\section*{Why does the Ziegler--Rauk formula use the Fock matrix halfway between the fragments and the molecule?}

\textbf{Question.} In the extended transition state method the orbital interaction energy of a bond is written as a single trace, $\mathrm{Tr}(F\,\Delta P)$, where $\Delta P$ is the change of the density matrix from the fragments to the molecule. The energy is not linear in the density matrix, so how can one trace give a finite energy difference? Which Fock matrix goes in, where do the weights $1/6$, $2/3$, $1/6$ come from, and what is the error? What allows the result to be cut into $\sigma$, $\pi$ and $\delta$ parts? I would like to see it derived in two ways and checked on H$_2$, formed from two H atoms in a minimal basis.

\section*{Answer}

The trace is the slope of the energy along the straight line from the fragments to the molecule, so the matrix that gives the finite difference is the Fock matrix averaged along that line. The midpoint matrix and the three-point combination approximate this average, and in Hartree--Fock theory both equal it. The first derivation below integrates the slope; the second compares coefficients in an algebraic expansion.

\subsection*{Conventions and statement}

I use atomic units (hartree, bohr), fixed nuclei and a nonrelativistic Hamiltonian. Matrices refer to one finite orthonormal basis of real spin orbitals, and traces include spin. Let $P_0$ be the density matrix of the determinant built from the occupied fragment orbitals, with the fragments at their positions in the molecule, and let $P_1$ be that of the molecule. The orbital interaction energy is $\Delta E=E[P_1]-E[P_0]$.

The Fock matrix $F[P]$ is the gradient of the energy: the symmetric matrix for which $\delta E=\mathrm{Tr}(F\,\delta P)$ to first order in any symmetric $\delta P$. Define
\begin{equation}
\Delta P=P_1-P_0,\qquad P(\lambda)=P_0+\lambda\,\Delta P,\qquad F(\lambda)=F[P(\lambda)].
\end{equation}
The ``transition state'' is the matrix $P_{\rm TS}=(P_0+P_1)/2$, at the same nuclear positions, and $F_{\rm TS}=F(1/2)$. The results to be proved are
\begin{equation}\label{eq:int}
\Delta E=\int_0^1\mathrm{Tr}\,[F(\lambda)\,\Delta P]\,d\lambda ,
\end{equation}
\begin{equation}\label{eq:mid}
E_{\rm mid}\equiv\mathrm{Tr}(F_{\rm TS}\,\Delta P)=\Delta E+O(\|\Delta P\|^3),
\end{equation}
\begin{equation}\label{eq:sim}
E_{\rm Sim}\equiv\mathrm{Tr}\Big\{\Big[\tfrac16F(0)+\tfrac23F_{\rm TS}+\tfrac16F(1)\Big]\Delta P\Big\}=\Delta E+O(\|\Delta P\|^5),
\end{equation}
and the splitting of each trace by symmetry.

The Hartree--Fock functional, with nuclear repulsion $E_{\rm nn}$ and one-electron matrix $h$, is
\begin{equation}\label{eq:hf}
E[P]=E_{\rm nn}+\mathrm{Tr}(hP)+\tfrac12B(P,P),\qquad
B(X,Y)=\sum_{ijkl}\big[(ij|kl)-(ik|jl)\big]X_{ij}Y_{kl}.
\end{equation}
Here $(ij|kl)$ is the Coulomb integral between the orbital products $ij$ and $kl$. The permutation symmetry of these integrals gives $B(X,Y)=B(Y,X)$.

\subsection*{Route 1: integrate the slope}

Put $f(\lambda)=E[P(\lambda)]$. The chain rule and the definition of $F$ give
\begin{equation}
f'(\lambda)=\mathrm{Tr}\,[F(\lambda)\,\Delta P].
\end{equation}
If $f'$ is continuous, the fundamental theorem of calculus turns $f(1)-f(0)$ into Eq.~\eqref{eq:int}.

To evaluate the integral, fold the interval about its centre:
\begin{equation}
\psi(\lambda)=f'(\lambda)+f'(1-\lambda),\qquad \Delta E=\int_0^{1/2}\psi\,d\lambda .
\end{equation}
Since $\psi$ is symmetric about $\lambda=1/2$, its odd derivatives vanish there. Also $\psi(1/2)=2E_{\rm mid}$ and $\psi(0)=f'(0)+f'(1)$.

\textbf{Midpoint rule.} Let $f'''$ be continuous. Two integrations by parts give
\begin{equation}
\int_0^{1/2}\frac{\lambda^2}{2}\,\psi''\,d\lambda
=\Big[\frac{\lambda^2}{2}\psi'-\lambda\psi\Big]_0^{1/2}+\Delta E=\Delta E-E_{\rm mid}.
\end{equation}
Because $\psi''=f'''(\lambda)+f'''(1-\lambda)$, the left side is an integral of $f'''$ over the whole path with a nonnegative weight. The total weight is $2\int_0^{1/2}(\lambda^2/2)\,d\lambda=1/24$. By the mean value theorem for integrals there is a $\lambda_1$ in $[0,1]$ with
\begin{equation}\label{eq:rem3}
\Delta E-E_{\rm mid}=\frac{f'''(\lambda_1)}{24}.
\end{equation}

\textbf{Simpson rule.} Let $f^{(5)}$ be continuous. For any polynomial $Q$ with $Q^{(4)}=1$, four integrations by parts give
\begin{equation}
\int_0^{1/2}Q\,\psi^{(4)}\,d\lambda
=\big[Q\psi'''-Q'\psi''+Q''\psi'-Q'''\psi\big]_0^{1/2}+\Delta E .
\end{equation}
We want the boundary terms to contain values of $\psi$ and none of its derivatives. At the lower end this requires $Q=Q'=Q''=0$. At the upper end $\psi'$ and $\psi'''$ already vanish, which leaves the condition $Q'(1/2)=0$. These four conditions fix
\begin{equation}
Q(\lambda)=\frac{\lambda^3(3\lambda-2)}{72},\qquad Q'''(\lambda)=\lambda-\frac16 .
\end{equation}
The surviving boundary terms are $-\tfrac13\psi(1/2)-\tfrac16\psi(0)$, which is $-E_{\rm Sim}$ with the weights of Eq.~\eqref{eq:sim}. On the interval $Q\le0$, and $2\int_0^{1/2}Q\,d\lambda=-1/(4!\,5!)$. The mean value theorem therefore gives a $\lambda_2$ in $[0,1]$ with
\begin{equation}\label{eq:rem5}
\Delta E-E_{\rm Sim}=-\frac{f^{(5)}(\lambda_2)}{4!\,5!}.
\end{equation}

Each derivative with respect to $\lambda$ brings one factor $\Delta P$. If the $n$th derivative of $E$ has norm at most $C_n$ on the path, then $|f^{(n)}|\le C_n\|\Delta P\|^n$, which proves the orders in Eqs.~\eqref{eq:mid} and \eqref{eq:sim}. For the Hartree--Fock functional $f$ is quadratic in $\lambda$. Both remainders then vanish, and both rules are exact.

\textbf{Symmetry.} Let a point group act on the basis through unitary matrices that commute with $P_0$ and $P_1$. The projector $\Pi_\Gamma$ onto the functions of the irreducible representation $\Gamma$ is a character-weighted average of these matrices, so it commutes with $\Delta P$. Write $A_\Gamma=\Pi_\Gamma A\,\Pi_\Gamma$ for any matrix $A$. From $\sum_\Gamma\Pi_\Gamma=1$ and $\Pi_\Gamma^2=\Pi_\Gamma$ it follows that $\Delta P=\sum_\Gamma\Delta P_\Gamma$. The cyclic property of the trace then gives
\begin{equation}\label{eq:split}
\mathrm{Tr}(A\,\Delta P)=\sum_\Gamma\mathrm{Tr}(A_\Gamma\,\Delta P_\Gamma).
\end{equation}
Taking for $A$ the path average of $F$ splits $\Delta E$ into parts $\Delta E_\Gamma$. Taking the midpoint matrix or the three-point combination splits $E_{\rm mid}$ or $E_{\rm Sim}$.

\subsection*{Route 2: compare coefficients}

\textbf{Hartree--Fock.} The part of $E[P+Y]$ linear in $Y$ is, by Eq.~\eqref{eq:hf},
\begin{equation}\label{eq:lin}
\mathrm{Tr}(F[P]\,Y)=\mathrm{Tr}(hY)+B(P,Y).
\end{equation}
A symmetric bilinear form obeys the rule for a difference of squares, $B(P_1,P_1)-B(P_0,P_0)=B(P_1+P_0,P_1-P_0)$. Hence
\begin{equation}
\Delta E=\mathrm{Tr}(h\,\Delta P)+B(P_{\rm TS},\Delta P)=\mathrm{Tr}(F_{\rm TS}\,\Delta P).
\end{equation}
The midpoint appears because the difference of two squares contains the sum of their arguments. Equation~\eqref{eq:lin} also gives $F(0)+F(1)=2F_{\rm TS}$, so $E_{\rm Sim}=E_{\rm mid}=\Delta E$ for a $\Delta P$ of any size.

\textbf{General functional.} Suppose that near the segment from $P_0$ to $P_1$ the energy is a power series about $P_{\rm TS}$,
\begin{equation}
E[P_{\rm TS}+X]=\sum_{n\ge0}T_n(X,\dots,X),
\end{equation}
where $T_n$ is symmetric and linear in each of its $n$ arguments. Let the series and its term-by-term derivative converge uniformly there. Replacing $X$ by $X+Y$ and collecting the terms linear in $Y$ gives
\begin{equation}\label{eq:grad}
\mathrm{Tr}(F[P_{\rm TS}+X]\,Y)=\sum_{n\ge1}n\,T_n(X,\dots,X,Y).
\end{equation}
Abbreviate $t_n=T_n(\Delta P,\dots,\Delta P)$, which is of degree $n$ in $\Delta P$. The end points are $X=\pm\Delta P/2$, so the even terms cancel in the energy difference:
\begin{equation}\label{eq:odd}
\Delta E=\sum_{n\ \rm odd}2^{1-n}t_n=t_1+\frac{t_3}{4}+\frac{t_5}{16}+\cdots .
\end{equation}
Equation~\eqref{eq:grad} with $X=0$ and $Y=\Delta P$ says that $E_{\rm mid}=t_1$. The midpoint error thus starts with $t_3/4$, which proves Eq.~\eqref{eq:mid}.

At the two end points the same equation gives
\begin{equation}
\tfrac12\mathrm{Tr}\{[F(0)+F(1)]\,\Delta P\}=\sum_{n\ \rm odd}n\,2^{1-n}t_n=t_1+\frac{3t_3}{4}+\frac{5t_5}{16}+\cdots .
\end{equation}
Give each end point the weight $\omega$ and the midpoint the weight $1-2\omega$, so that $t_1$ is reproduced. The cubic term of this combination is $3\omega t_3/2$. It matches the $t_3/4$ of Eq.~\eqref{eq:odd} for arbitrary $t_3$ if and only if $\omega=1/6$, which leaves $2/3$ for the midpoint. The remaining difference is
\begin{equation}
\Delta E-E_{\rm Sim}=\sum_{n=5,7,\dots}\Big(1-\frac n3\Big)2^{1-n}t_n=-\frac{t_5}{24}-\frac{t_7}{48}-\cdots ,
\end{equation}
which proves Eq.~\eqref{eq:sim}.

In this route the integral formula comes last. With $X=x\,\Delta P$ and $Y=\Delta P$, the right side of Eq.~\eqref{eq:grad} is $\sum_n n\,t_nx^{n-1}$. Its integral from $x=-1/2$ to $1/2$ is the series \eqref{eq:odd}, and this is Eq.~\eqref{eq:int}. Since $t_n=f^{(n)}(1/2)/n!$, the leading errors $t_3/4$ and $-t_5/24$ carry the coefficients $1/24$ and $-1/(4!\,5!)$ found in Route 1.

\textbf{Symmetry.} The trace is unchanged by a unitary change of basis. For a linear molecule choose functions with definite angular momentum $m$ about the axis. A rotation by $\theta$ multiplies $\Delta P_{ij}$ by $e^{-\mathrm i(m_i-m_j)\theta}$. If $\Delta P$ is invariant for every $\theta$, its elements with $m_i\ne m_j$ vanish, and
\begin{equation}
\mathrm{Tr}(A\,\Delta P)=\sum_m\ \sum_{i,j:\ m_i=m_j=m}A_{ij}\,\Delta P_{ji}.
\end{equation}
The terms with $|m|=0,1,2$ are the $\sigma$, $\pi$ and $\delta$ parts. For another point group, Schur's lemma makes the elements of an invariant $\Delta P$ vanish between inequivalent irreducible representations, and Eq.~\eqref{eq:split} follows in the same way.

\subsection*{H$_2$ in a minimal basis}

Take the atomic ground-state orbitals $a=e^{-r_A}/\sqrt\pi$ and $b=e^{-r_B}/\sqrt\pi$ on two protons a distance $R$ apart. Their overlap and one-electron integrals are
\begin{align}
S&=e^{-R}\big(1+R+R^2/3\big),\\
h_{aa}&=-\tfrac12-1/R+e^{-2R}(1+1/R),\\
h_{ab}&=-S/2-e^{-R}(1+R).
\end{align}
The standard two-electron integrals are $U=(aa|aa)=5/8$ and
\begin{align}
V=(aa|bb)&=\frac1R-e^{-2R}\Big(\frac1R+\frac{11}8+\frac{3R}4+\frac{R^2}6\Big),\\
L=(aa|ab)&=e^{-R}\Big(R+\frac18+\frac5{16R}\Big)-e^{-3R}\Big(\frac18+\frac5{16R}\Big),\\
M=(ab|ab)&=\frac{e^{-2R}}5\Big(\frac{25}8-\frac{23R}4-3R^2-\frac{R^3}3\Big)\notag\\
&\quad+\frac6{5R}\big[S^2(\gamma+\ln R)+\tilde S^2\,\mathrm{Ei}(-4R)-2S\tilde S\,\mathrm{Ei}(-2R)\big],
\end{align}
where $\tilde S=e^{R}(1-R+R^2/3)$, $\gamma$ is Euler's constant and Ei is the exponential integral.

The orthonormal basis is $g,u=(a\pm b)/\sqrt{2(1\pm S)}$. With $c^2=(1+S)/2$ and $s^2=(1-S)/2$, the atomic orbitals are $a=cg+su$ and $b=cg-su$. Integrals with an odd number of factors $u$ vanish by inversion symmetry. The others are
\begin{align}
h_{g},h_{u}&=\frac{h_{aa}\pm h_{ab}}{1\pm S},&
J_{gg},J_{uu}&=\frac{U+V\pm4L+2M}{2(1\pm S)^2},\\
J_{gu}&=\frac{U+V-2M}{2(1-S^2)},&
K&=\frac{U-V}{2(1-S^2)},
\end{align}
with $J_{ij}=(ii|jj)$ and $K=(gu|gu)$.

Start with a spin-up electron in $a$ and a spin-down electron in $b$. These spin orbitals are orthogonal through their spins, so $P_0$ is the sum of the atomic density matrices. End with both electrons in $g$. In the basis $(g,u)$ the path is
\begin{equation}
P^{\uparrow,\downarrow}(\lambda)=\begin{pmatrix}1-\nu&\pm z\\ \pm z&\nu\end{pmatrix},\qquad
\Delta P^{\uparrow,\downarrow}=\begin{pmatrix}s^2&\mp cs\\ \mp cs&-s^2\end{pmatrix},
\end{equation}
where $\nu=(1-\lambda)s^2$ and $z=(1-\lambda)cs$. Equation~\eqref{eq:lin} gives the Fock elements
\begin{align}
F_{gg}&=h_g+(1-\nu)J_{gg}+\nu(2J_{gu}-K),\\
F_{uu}&=h_u+\nu J_{uu}+(1-\nu)(2J_{gu}-K),\\
F_{gu}^{\uparrow,\downarrow}&=\mp z\,(J_{gu}+K).
\end{align}
Summing over both spins, the slope is
\begin{equation}\label{eq:slope}
f'(\lambda)=-2s^2(F_{uu}-F_{gg})+4(1-\lambda)c^2s^2(J_{gu}+K).
\end{equation}
It is linear in $\lambda$, and at the midpoint it becomes
\begin{equation}\label{eq:h2}
E_{\rm mid}=2s^2(h_g-h_u)+(1-c^4)J_{gg}-s^4J_{uu}-2c^2s^2(J_{gu}-2K).
\end{equation}

The two determinants have the energies $E[P_1]=2h_g+J_{gg}+1/R$ and $E[P_0]=2h_{aa}+V+1/R$. Inserting $h_{aa}=c^2h_g+s^2h_u$ and $V=c^4J_{gg}+s^4J_{uu}+2c^2s^2(J_{gu}-2K)$ shows that their difference is Eq.~\eqref{eq:h2} at every $R$.

At the chosen distance $R=1.4$ bohr the overlap is $S=0.7529$, and the formulas give:
\begin{center}
\begin{tabular}{lr}
Quantity & Value (hartree)\\ \hline
$\mathrm{Tr}[F(0)\,\Delta P]$ & $0.07428$\\
$\mathrm{Tr}[F(1)\,\Delta P]$ & $-0.25162$\\
$E_{\rm mid}$ & $-0.08867$\\
$E_{\rm Sim}$ & $-0.08867$\\
$E[P_1]-E[P_0]$ & $-0.08867$
\end{tabular}
\end{center}
The fragment Fock matrix alone gives the wrong sign, and the molecular one overestimates the stabilisation. The orbital interaction energy is $-2.413$ eV. The preceding step, from separate atoms of energy $-1/2$ each to $P_0$, contributes the electrostatic energy $2h_{aa}+1+V+1/R$, or $-0.062$ eV. In this model the molecule therefore lies $2.475$ eV below the atoms.

Both basis functions have $m=0$, so all of $\Delta E$ is $\sigma$. A further split into even and odd parts is not covered by Eq.~\eqref{eq:split}: inversion moves the spin-up electron to the other atom and does not commute with $\Delta P$. Accordingly, the diagonal term of Eq.~\eqref{eq:slope} contributes $-0.2395$ hartree at the midpoint, while the term coupling $g$ to $u$ contributes $0.1509$ hartree.

\subsection*{The same path with a nonquadratic functional}

To obtain nonzero remainders, keep $P_0$ and $P_1$ and assume a model in which the exchange term is the local functional
\begin{equation}
E_x=-C_x\int\big(\rho_\uparrow^{4/3}+\rho_\downarrow^{4/3}\big)\,d^3r,\qquad C_x=\frac32\Big(\frac3{4\pi}\Big)^{1/3}.
\end{equation}
The other terms are at most quadratic in $P$ and cause no error. With $\eta=(r_A-r_B)/R$, the spin-up density on the path is
\begin{equation}
\rho_\uparrow=a^2(1+\lambda w),\qquad w(\eta)=\frac{g^2}{a^2}-1=\frac{(1+e^{R\eta})^2}{2(1+S)}-1 .
\end{equation}
The spin-down density is its mirror image and contributes equally. Use $\xi=(r_A+r_B)/R$ and the volume element $2\pi(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$. Integrating over $\xi\ge1$, with $\kappa=4R/3$, leaves
\begin{align}
f_x(\lambda)&=-2C_x\int_{-1}^1W(\eta)\,(1+\lambda w)^{4/3}\,d\eta ,\\
W(\eta)&=\frac{R^3e^{-\kappa(1+\eta)}}{4\pi^{1/3}}\Big(\frac{1-\eta^2}{\kappa}+\frac2{\kappa^2}+\frac2{\kappa^3}\Big).
\end{align}
The model's exchange energy changes by $49.73$ millihartree over the whole path. To display the orders, replace $\Delta P$ by $\epsilon\,\Delta P$ at fixed $P_0$. By Eqs.~\eqref{eq:rem3} and \eqref{eq:rem5}, the errors divided by $\epsilon^3$ and $\epsilon^5$ tend to $f_x'''(0)/24$ and $-f_x^{(5)}(0)/(4!\,5!)$, which form the last row. The entries are in millihartree.

Slopes of 3 and 5 emerge at small $\epsilon$ when the magnitudes of the midpoint and Simpson errors are plotted on logarithmic axes, here for the local exchange model at $R=1.4$ bohr. The straight lines are the leading terms $|f_x'''(0)|\,\epsilon^3/24$ and $|f_x^{(5)}(0)|\,\epsilon^5/(4!\,5!)$. Both errors fall below these lines as $\epsilon$ grows, and for the full bond, $\epsilon=1$, the Simpson error is still smaller than the midpoint error by a factor of 8.1.

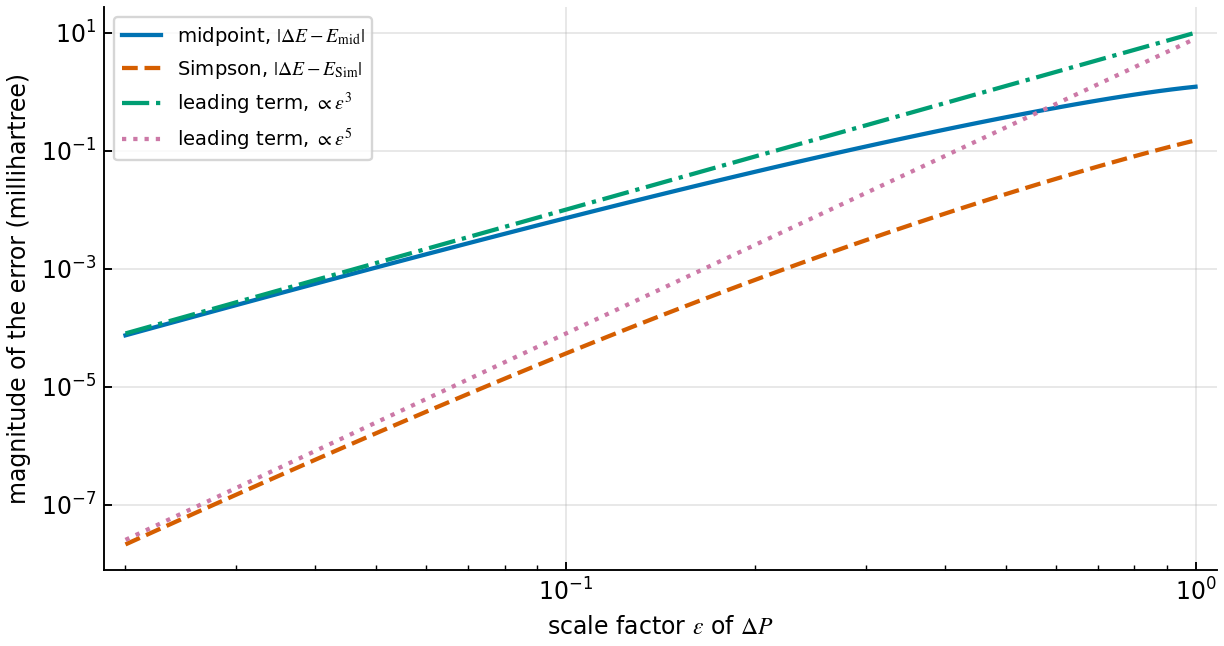

\begin{center}
\begin{tabular}{lrr}
$\epsilon$ & $(\Delta E-E_{\rm mid})/\epsilon^3$ & $(\Delta E-E_{\rm Sim})/\epsilon^5$\\ \hline
$1$ & $1.22$ & $-0.151$\\
$1/8$ & $6.75$ & $-3.13$\\
$1/64$ & $9.52$ & $-6.96$\\
$\to0$ & $10.1$ & $-8.01$
\end{tabular}
\end{center}

\subsection*{What each route assumes}

\textbf{Route 1} assumes smoothness along the segment: one continuous derivative of $f$ for the integral, three for the midpoint remainder and five for the Simpson remainder. It needs no convergent series, and it bounds the error for a finite $\Delta P$. In the local exchange model $w$ is bounded and its minimum exceeds $-1$. Thus $1+\lambda w$ stays away from zero, and all the derivatives exist.

The stated orders depend on this premise. For $f(\lambda)=(\epsilon\lambda)^{4/3}$, the form taken by a local density that starts from zero, $f'''$ is unbounded. The integral still gives $\epsilon^{4/3}$, but the midpoint and Simpson rules give $1.058$ and $0.928$ times that value, so both errors are of order $\epsilon^{4/3}$.

\textbf{Route 2} assumes, for Hartree--Fock, just the bilinearity and symmetry of $B$, and involves no limit. For a general functional it assumes a power series about $P_{\rm TS}$ that converges in a neighbourhood of the whole segment, beyond both ends. The function $f$ then has derivatives of every order on $[0,1]$, so the premise of Route 1 holds, and the series yields every term of the error. In the local exchange model the expansion is the binomial series in $xw/(1+w/2)$. For $|x|\le1/2$ this variable has modulus at most $0.759$, which is below one, so the series converges on the segment and some way beyond both ends.

\textbf{Both routes} assume one basis, one geometry and one functional at both ends, with $F$ the gradient of that functional. Neither uses self-consistency of $P_0$ or $P_1$. Both need $E$ to be defined for fractional occupations, because $P_0^2=P_0$ and $P_1^2=P_1$ imply
\begin{equation}
P_{\rm TS}^2-P_{\rm TS}=-\tfrac14(\Delta P)^2 .
\end{equation}
For $\Delta P\ne0$ the transition state is therefore not the density matrix of a determinant.

The symmetry split assumes a group that leaves $\Delta P$ invariant, and the size of its parts depends on the choice of the straight path. In Hartree--Fock theory with $\Delta P=\Delta P_\sigma+\Delta P_\pi$, Eq.~\eqref{eq:lin} gives
\begin{equation}
\Delta E_\sigma=\mathrm{Tr}[F(0)\,\Delta P_\sigma]+\tfrac12B(\Delta P_\sigma,\Delta P_\sigma)+\tfrac12B(\Delta P_\sigma,\Delta P_\pi),
\end{equation}
and likewise for $\pi$. Changing the $\sigma$ block first and the $\pi$ block afterwards would move the last term into the $\pi$ part and leave the sum unchanged. The straight path assigns half of the coupling $B(\Delta P_\sigma,\Delta P_\pi)$ to each symmetry.